\section*{Where do the seventh power and the factor 56 in neck growth by surface diffusion come from?}

\subsection*{Question}

I want to describe the first stage of a sintered die attach by pairs of equal silver spheres, 100 nm in diameter, held at 250 $^\circ$C. For two spheres of radius $R$ joined by a neck of radius $x\ll R$, whose profile has the radius of curvature $\rho=x^2/(2R)$, I am trying to derive
\begin{equation}\label{eq:target}
\left(\frac{x}{R}\right)^7=\frac{56\,D_s\delta_s\gamma\Omega}{k_BT\,R^4}\,t .
\end{equation}
Here $D_s$ is the surface diffusion coefficient, $\delta_s$ the thickness of the layer in which atoms diffuse, $\gamma$ the surface energy per unit area, $\Omega$ the atomic volume, $T$ the temperature and $t$ the time since first contact.

In my attempt I give the neck the volume $\pi x^4/(2R)$ and feed it through a band of cross-section $2\pi x\delta_s$, with a chemical potential difference $\gamma\Omega/\rho$ falling over a distance $\rho$. That gives me the seventh power, but with 28 in place of 56. Where is the missing factor 2? Why should the distance be $\rho$, when the path along the neck surface has the length $\pi\rho/2$? And which assumptions are needed for the conclusion that equal relative necks take a time proportional to $R^4$?

\subsection*{Answer}

The missing factor 2 is the second sphere: the neck has two rims, and each delivers the same current. The distance $\rho$ follows from conservation of matter on the curved neck surface, once the shape of that surface and the chemical potentials at its bottom and its rims have been specified. The $R^4$ scaling follows from the transport equation without either specification.

\subsubsection*{1. Premises and conventions}

\begin{enumerate}
\item[(P1)] The two spheres consist of the same incompressible, unstressed solid, treated as a continuum with atomic volume $\Omega$ and isotropic surface energy $\gamma$. The temperature is uniform and constant. The spheres touch at a point at $t=0$. The contact plane carries no energy, so the free surface crosses it without a groove.

\item[(P2)] Matter moves along the free surface, in a layer of thickness $\delta_s$, and by no other path. The drift velocity of the atoms in this layer is linear in the gradient of their chemical potential, with a mobility that is independent of orientation, curvature and chemical potential. The interior is rigid, so the centres of the spheres stay $2R$ apart.

\item[(P3)] In a plane through the axis, the neck profile is a circular arc tangent to both spheres. I call the surface generated by this arc the fillet, its two circles of tangency the rims, and its narrowest circle the bottom. Beyond the rims the surfaces remain spheres of radius $R$.

\item[(P4)] The spheres act as reservoirs: up to the rims, the chemical potential has the equilibrium value for a sphere of radius $R$. At the bottom it has the equilibrium value for the local curvature of the fillet.

\item[(P5)] The neck is small, $u\equiv x/R\ll1$.
\end{enumerate}

The curvature $K$ is the sum of the two principal curvatures, each counted positive where the solid is convex, so that a sphere has $K=2/R$. The normal velocity $v_n$ is positive where the solid grows. A dot denotes a time derivative. Premise (P5) is first used in part 5.

\subsubsection*{2. Chemical potential and surface current}

Add $dN$ atoms to a small surface patch of area $A$. The patch moves outward by a distance $dn$ given by $A\,dn=\Omega\,dN$. A normal displacement stretches each principal line element by the factor $1+dn/R_i$, where $R_i$ is the corresponding signed radius of curvature. To first order the area therefore changes by $KA\,dn=K\Omega\,dN$, and the surface free energy by $\gamma K\Omega\,dN$. The equilibrium chemical potential per atom is thus given by the Gibbs--Thomson relation
\begin{equation}\label{eq:gt}
\mu=\mu_0+\gamma\Omega K ,
\end{equation}
where $\mu_0$ is the value for a flat surface.

By the Nernst--Einstein relation the mobility in (P2) is $D_s/(k_BT)$, so the atoms in the layer drift with the velocity $-(D_s/k_BT)\nabla_s\mu$, where $\nabla_s$ is the gradient along the surface. The layer holds $\delta_s/\Omega$ atoms per unit area, and each atom carries the volume $\Omega$. The volume that crosses a unit length of a line on the surface per unit time is the product of these three quantities:
\begin{equation}\label{eq:flux}
\mathbf j=-\frac{D_s\delta_s}{k_BT}\,\nabla_s\mu .
\end{equation}
Since the solid is incompressible, whatever volume converges on a patch pushes it outward:
\begin{equation}\label{eq:cont}
v_n=-\nabla_s\cdot\mathbf j .
\end{equation}
When \eqref{eq:gt} is combined with \eqref{eq:flux}, the material constants appear in the single combination
\begin{equation}\label{eq:B}
B=\frac{D_s\delta_s\gamma\Omega}{k_BT},
\end{equation}
which has the dimension of length to the fourth power per time.

\subsubsection*{3. Geometry and driving force}

Use cylindrical coordinates $(r,z)$, with the contact plane at $z=0$ and the sphere centres on the axis at $z=\pm R$. By symmetry the centre of the fillet arc lies in the contact plane, at the distance $c=x+\rho$ from the axis. The arc touches each sphere from outside, so its centre is at the distance $R+\rho$ from each sphere centre. Pythagoras' theorem gives
\begin{equation}\label{eq:tangent}
(R+\rho)^2=R^2+c^2 .
\end{equation}
Inserting $c=x+\rho$ and cancelling $R^2+\rho^2$ leaves $2R\rho=x^2+2x\rho$, that is,
\begin{equation}\label{eq:rho}
\rho=\frac{x^2}{2(R-x)}=\frac{R\,u^2}{2(1-u)} .
\end{equation}
For small $u$ this reduces to your $\rho=x^2/(2R)$.

Label the points of the arc by the angle $\theta$ at its centre, measured from the bottom towards the upper sphere:
\begin{equation}\label{eq:arc}
r=c-\rho\cos\theta,\qquad z=\rho\sin\theta,\qquad -\theta_0\le\theta\le\theta_0 .
\end{equation}
The arc length from the bottom is $s=\rho\theta$. The upper rim lies on the line joining the centre of the arc to the centre of the upper sphere, so $\cos\theta_0=c/(R+\rho)$. With \eqref{eq:rho} we have $c=Ru(2-u)/[2(1-u)]$, and hence
\begin{equation}\label{eq:ratios}
\beta\equiv\cos\theta_0=\frac{u(2-u)}{2-2u+u^2},\qquad
\varepsilon\equiv\frac{\rho}{c}=\frac{u}{2-u},\qquad
\frac{dc}{dx}=\frac{1-u+u^2/2}{(1-u)^2}.
\end{equation}

At the bottom the surface is convex around the axis, with curvature $1/x$, and concave along the profile, with curvature $-1/\rho$. By (P4) and \eqref{eq:gt}, the chemical potential at the rim exceeds that at the bottom by
\begin{equation}\label{eq:dmu}
\mu(\theta_0)-\mu(0)=\gamma\Omega\,\Delta K ,
\end{equation}
where
\begin{equation}\label{eq:dK}
\Delta K=\frac{2}{R}-\frac{1}{x}+\frac{1}{\rho}
=\frac{2}{Ru^2}\left(1-\frac{3u}{2}+u^2\right).
\end{equation}
The quadratic in brackets has no real zero and is positive, so matter flows from the spheres into the neck.

The shape prescribed by (P3) has a single free parameter, $x$, and \eqref{eq:dmu} is the single condition that fixes its motion. Between bottom and rim, the model takes $\mu$ from the transport law \eqref{eq:flux} and the conservation law \eqref{eq:cont}; it imposes \eqref{eq:gt} at the two ends of that path.

\subsubsection*{4. The current that the moving fillet requires}

The unit normal pointing out of the solid is directed at the centre of the arc, so its $(r,z)$ components are $(\cos\theta,-\sin\theta)$. By \eqref{eq:arc}, a point of fixed $\theta$ moves with the velocity $(\dot c-\dot\rho\cos\theta,\ \dot\rho\sin\theta)$. The scalar product of the two is $v_n=\dot c\cos\theta-\dot\rho$. Differentiating \eqref{eq:tangent} gives $(R+\rho)\dot\rho=c\,\dot c$, or $\dot\rho=\beta\dot c$. Therefore
\begin{equation}\label{eq:vn}
v_n=\dot c\,(\cos\theta-\beta).
\end{equation}
The growth is fastest at the bottom and vanishes at the rims, where the fillet joins the stationary spheres.

On the upper half of the fillet, let $q(\theta)$ be the component of $\mathbf j$ directed towards the bottom. The volume passing the circle at $\theta$ per unit time is $2\pi rq$. A band of width $ds$ has the area $2\pi r\,ds$ and gains the difference between what enters on its outer side and what leaves on its inner side, so \eqref{eq:cont} takes the form
\begin{equation}\label{eq:band}
\frac{\partial(rq)}{\partial\theta}=\rho\,r\,v_n .
\end{equation}
By mirror symmetry no matter crosses the contact plane, which means $q(0)=0$. Insert \eqref{eq:vn} and $r=c\,(1-\varepsilon\cos\theta)$ and integrate from the bottom:
\begin{equation}\label{eq:q}
q(\theta)=\rho\,\dot c\,g(\theta),\qquad
g(\theta)=\frac{\int_0^\theta(1-\varepsilon\cos\theta')(\cos\theta'-\beta)\,d\theta'}{1-\varepsilon\cos\theta}.
\end{equation}
The integrand expands to $(1+\varepsilon\beta)\cos\theta'-\beta-\varepsilon\cos^2\theta'$, and integration term by term gives
\begin{equation}\label{eq:g}
g(\theta)=\frac{(1+\varepsilon\beta)\sin\theta-\beta\theta-\frac{\varepsilon}{2}\,(\theta+\sin\theta\cos\theta)}{1-\varepsilon\cos\theta}.
\end{equation}

This current has to be driven by a gradient of the chemical potential. Because $q$ is counted towards decreasing $\theta$, equation \eqref{eq:flux} reads $q=(D_s\delta_s/k_BT)\,\rho^{-1}\,\partial\mu/\partial\theta$. Integrating from the bottom to the rim,
\begin{equation}\label{eq:drop}
\mu(\theta_0)-\mu(0)=\frac{k_BT}{D_s\delta_s}\,\rho^2\,\dot c\,G,\qquad
G=\int_0^{\theta_0}g(\theta)\,d\theta .
\end{equation}
The difference required by \eqref{eq:drop} must equal the difference supplied by \eqref{eq:dmu}. With $\dot c=(dc/dx)\,\dot x$ and the definition \eqref{eq:B}, this is the equation of motion of the neck:
\begin{equation}\label{eq:motion}
\dot x=\frac{B\,\Delta K}{\rho^2\,G\,dc/dx}.
\end{equation}
Substituting \eqref{eq:rho}, \eqref{eq:ratios} and \eqref{eq:dK} turns it into
\begin{equation}\label{eq:udot}
\dot u=\frac{8B}{R^4}\,\frac{H(u)}{u^6},\qquad
H(u)=\frac{(1-u)^4\,(1-3u/2+u^2)}{(1-u+u^2/2)\,G(u)} .
\end{equation}
The integral $G$ depends on the neck through $\beta$ and $\varepsilon$, and so is a function of $u$ alone. Separating the variables, with $u=0$ at $t=0$, gives
\begin{equation}\label{eq:time}
t=\frac{R^4}{8B}\int_0^{u}\frac{w^6}{H(w)}\,dw .
\end{equation}

\subsubsection*{5. The small-neck limit}

Now apply (P5). As $u\to0$, equation \eqref{eq:ratios} gives $\beta\to0$, $\varepsilon\to0$ and $dc/dx\to1$. Then $\theta_0\to\pi/2$: the profile becomes a semicircle that moves outward at the speed $\dot x$. Equation \eqref{eq:g} reduces to $g=\sin\theta$, so that
\begin{equation}\label{eq:limit}
q(\theta)=\rho\,\dot x\sin\theta,\qquad
G=\int_0^{\pi/2}\sin\theta\,d\theta=1 .
\end{equation}
In \eqref{eq:dK} the terms $1/x$ and $2/R$ are smaller than $1/\rho$ by factors of order $u$ and $u^2$, which leaves $\Delta K=1/\rho$. With $\rho=x^2/(2R)$, equation \eqref{eq:motion} becomes
\begin{equation}\label{eq:rate}
\dot x=\frac{B}{\rho^3}=\frac{8BR^3}{x^6}.
\end{equation}
Multiply by $7x^6$ to obtain $d(x^7)/dt=56BR^3$. For a neck that has the radius $x_0$ at $t=0$,
\begin{equation}\label{eq:x0}
x^7-x_0^7=56\,BR^3\,t .
\end{equation}
For the point contact of (P1), $x_0=0$. Dividing by $R^7$ and writing out $B$ gives
\begin{equation}\label{eq:result}
\boxed{\left(\frac{x}{R}\right)^7=\frac{56\,D_s\delta_s\gamma\Omega}{k_BT\,R^4}\,t}
\end{equation}
under (P1) to (P5). This is \eqref{eq:target}.

The exponent can be read off \eqref{eq:rate}. One factor $1/\rho$ comes from the driving curvature, one from the distance over which the potential falls, and one from the half-width of the gap that the current has to fill. Since $\rho$ is proportional to $x^2$, the speed is proportional to $x^{-6}$, and the integration raises the power to seven. The coefficient is $56=7\cdot2^3$, with the 7 from the integration and the $2^3$ from the factor 2 in $\rho=x^2/(2R)$.

The value of the coefficient is tied to (P4). If a constant fraction $f$ of $\gamma\Omega\,\Delta K$ is assumed to fall between rim and bottom, the right side of \eqref{eq:motion} is multiplied by $f$. The coefficient then becomes $56f$, and the exponent stays seven.

\subsubsection*{6. The distance $\rho$ and the missing factor 2}

By \eqref{eq:limit} and \eqref{eq:rate}, the current at the rim is
\begin{equation}\label{eq:rim}
q(\pi/2)=\rho\,\dot x=\frac{B}{\rho^2}
=\frac{D_s\delta_s}{k_BT}\,\frac{\gamma\Omega/\rho}{\rho}.
\end{equation}
This is the current that the difference $\gamma\Omega/\rho$ would drive if it fell uniformly over the distance $\rho$. The path does have the length $\pi\rho/2$, but matter is deposited along it, and the current falls as $\sin\theta$ from its rim value to zero. The mean of $\sin\theta$ over the quarter circle is $2/\pi$. The equivalent distance is therefore $(2/\pi)(\pi\rho/2)=\rho$, as you assumed.

Your volume is also correct. The surface of the upper sphere satisfies $r^2=2Rz-z^2$, so the volume between the fillet and the two spheres is
\begin{equation}\label{eq:Vfull}
V=2\pi\int_0^{\rho\sin\theta_0}\left[r_f(z)^2-(2Rz-z^2)\right]dz ,
\end{equation}
where $r_f(z)$ is the radius of the fillet at the height $z$. To leading order in $u$ the upper limit is $\rho$, the radius $r_f$ equals $x$, and $z^2$ drops out against $2Rz$. Then
\begin{equation}\label{eq:V}
V=2\pi\left(x^2\rho-R\rho^2\right)=\frac{\pi x^4}{2R}.
\end{equation}
This volume extends to both sides of the contact plane and is fed through two rims, each of circumference $2\pi x$. The balance is
\begin{equation}\label{eq:balance}
\frac{2\pi x^3}{R}\,\dot x=2\cdot2\pi x\cdot\frac{B}{\rho^2}=\frac{16\pi BR^2}{x^3},
\end{equation}
which reproduces \eqref{eq:rate}. Feeding the same volume through a single band of cross-section $2\pi x\delta_s$ halves the right side and gives your 28.

\subsubsection*{7. The first correction in $x/R$}

Equation \eqref{eq:time} keeps the whole geometry of (P3), so it shows what (P5) has removed. To first order in $\beta$ and $\varepsilon$, equation \eqref{eq:g} is
\begin{equation}
g=\sin\theta-\beta\theta+\frac{\varepsilon}{2}\,(\sin\theta\cos\theta-\theta).
\end{equation}
The first term integrates to $1-\cos\theta_0=1-\beta$. The other terms are already of first order, so their upper limit may be set to $\pi/2$. Using $\beta=u+O(u^2)$ and $\varepsilon=u/2+O(u^2)$,
\begin{equation}
G=1-\beta-\frac{\pi^2}{8}\beta+\left(\frac14-\frac{\pi^2}{16}\right)\varepsilon+O(u^2)
=1-\left(\frac78+\frac{5\pi^2}{32}\right)u+O(u^2).
\end{equation}
The remaining factors of $H$ in \eqref{eq:udot} contribute $1+(-4-\frac32+1)u=1-\frac92u$ to this order. Hence
\begin{equation}
H=1-au+O(u^2),\qquad a=\frac{29}{8}-\frac{5\pi^2}{32},
\end{equation}
and the value of $a$ is 2.08. Putting $1/H=1+aw$ into \eqref{eq:time} gives
\begin{equation}\label{eq:corr}
t=\frac{R^4u^7}{56B}\left[1+\frac{7a}{8}\,u+O(u^2)\right].
\end{equation}
Since $a$ is positive, the seventh-power law gives a shorter time for a small neck than \eqref{eq:time} does, by the relative amount $7au/8$ to first order. Taking the seventh root shows that the neck radius at a given time is overestimated by the relative amount $au/8$ to the same order.

The expansion $H=1-au$ is compared in the plot with the full $H(u)$ of \eqref{eq:udot}, which is the growth rate divided by its small-neck value \eqref{eq:rate} and depends on neither $R$ nor $B$. Both start from 1 and fall as the neck widens, so the neck grows more slowly than the seventh-power law predicts, and the first-order line increasingly overstates this slowing. At $u$ = 0.2 the full geometry gives 0.66 times the small-neck rate, and the first-order line 0.58 times that rate.

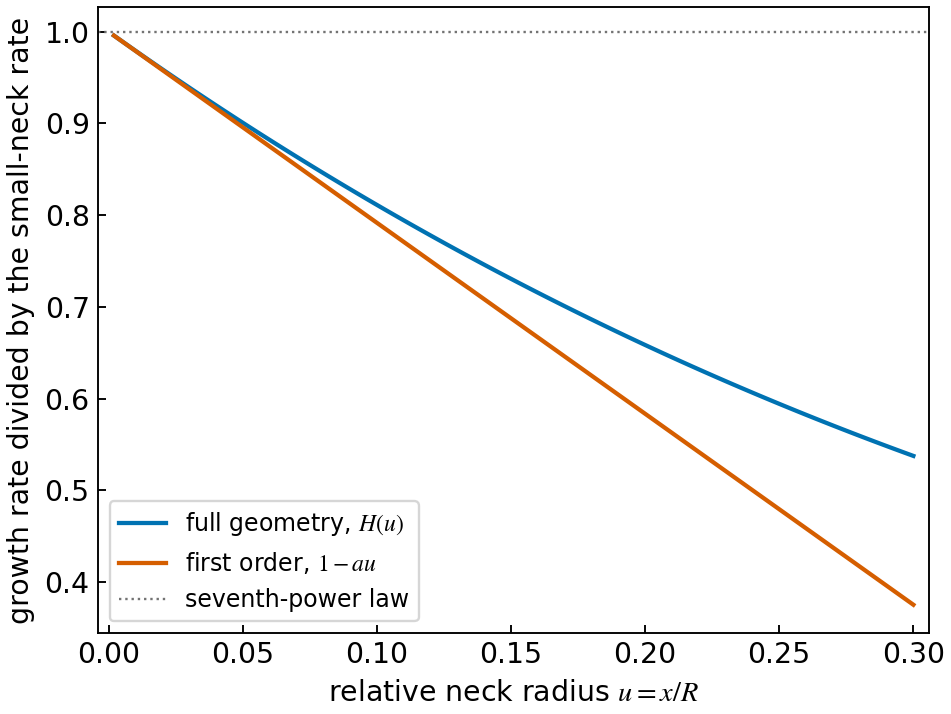

\subsubsection*{8. Why the time scales as $R^4$}

In \eqref{eq:time} the integral depends on $u$ alone. Two pairs of spheres with the same $B$ and with radii $R_1$ and $R_2$ therefore reach the same relative neck at times in the ratio
\begin{equation}\label{eq:scaling}
\frac{t_2}{t_1}=\left(\frac{R_2}{R_1}\right)^4 ,
\end{equation}
and this does not use (P5).

Premises (P3) and (P4) can be dropped as well. Leave the shape free and impose local equilibrium \eqref{eq:gt} at every point of the surface. Equations \eqref{eq:flux} and \eqref{eq:cont} then combine into
\begin{equation}\label{eq:pde}
v_n=B\,\nabla_s^2K .
\end{equation}
Take any solution of \eqref{eq:pde}, magnify all its lengths by a factor $\lambda$, and stretch its time axis by a factor $\lambda^n$. The curvature is divided by $\lambda$ and the surface Laplacian by $\lambda^2$, so the right side is multiplied by $\lambda^{-3}$. The velocity on the left is a length per time and is multiplied by $\lambda^{1-n}$. The magnified motion solves the same equation when $1-n=-3$, that is, for $n=4$. It passes through the same shapes, and so through the same values of $x/R$, at times longer by $\lambda^4$. With $\lambda=R_2/R_1$ this is \eqref{eq:scaling} again.

\subsubsection*{9. Numbers for your particles}

A diameter of 100 nm means a radius $R$ of 50 nm, and 250 $^\circ$C is 523 K. For the material I take a model metal standing in for silver, with these assumed round parameters: a surface energy $\gamma$ of 1 J/m$^2$, an atomic volume $\Omega$ of 0.017 nm$^3$, a layer thickness $\delta_s$ of 0.3 nm, and a diffusion coefficient $D_s$ of 1000 nm$^2$/s at this temperature. The results belong to this model and are not measured properties of silver.

Equation \eqref{eq:B} gives a value of 706 nm$^4$/s for $B$, and the time constant $R^4/(56B)$ in \eqref{eq:result} is 158 s. Choose as the target a relative neck $x/R$ of 0.2. The neck radius is then 10 nm, and $x^2/(2R)$ is 1.0 nm. Multiplying the time constant by $(x/R)^7$, the seventh-power law gives a time of 2.02 ms.

The first-order bracket in \eqref{eq:corr} multiplies this time by 1.36. Numerical integration of \eqref{eq:time}, with \eqref{eq:g} for $g$, gives the factor 1.44 and a time of 2.92 ms. Both times rest on the constant mobility of (P2), applied here across a potential difference \eqref{eq:dmu} that is 1.7 times $k_BT$ at the target neck.

If the calculation is started from the neck for which $x^2/(2R)$ equals the layer thickness, the initial radius $x_0=\sqrt{2R\delta_s}$ is 5.48 nm. By \eqref{eq:x0} this shortens the seventh-power time by the fraction $(x_0/x)^7$, which is 1.5 percent.

By \eqref{eq:scaling}, spheres of the same model metal with a diameter of 1000 nm reach the same relative neck after 20.2 s according to the seventh-power law, and after 29.2 s according to \eqref{eq:time}.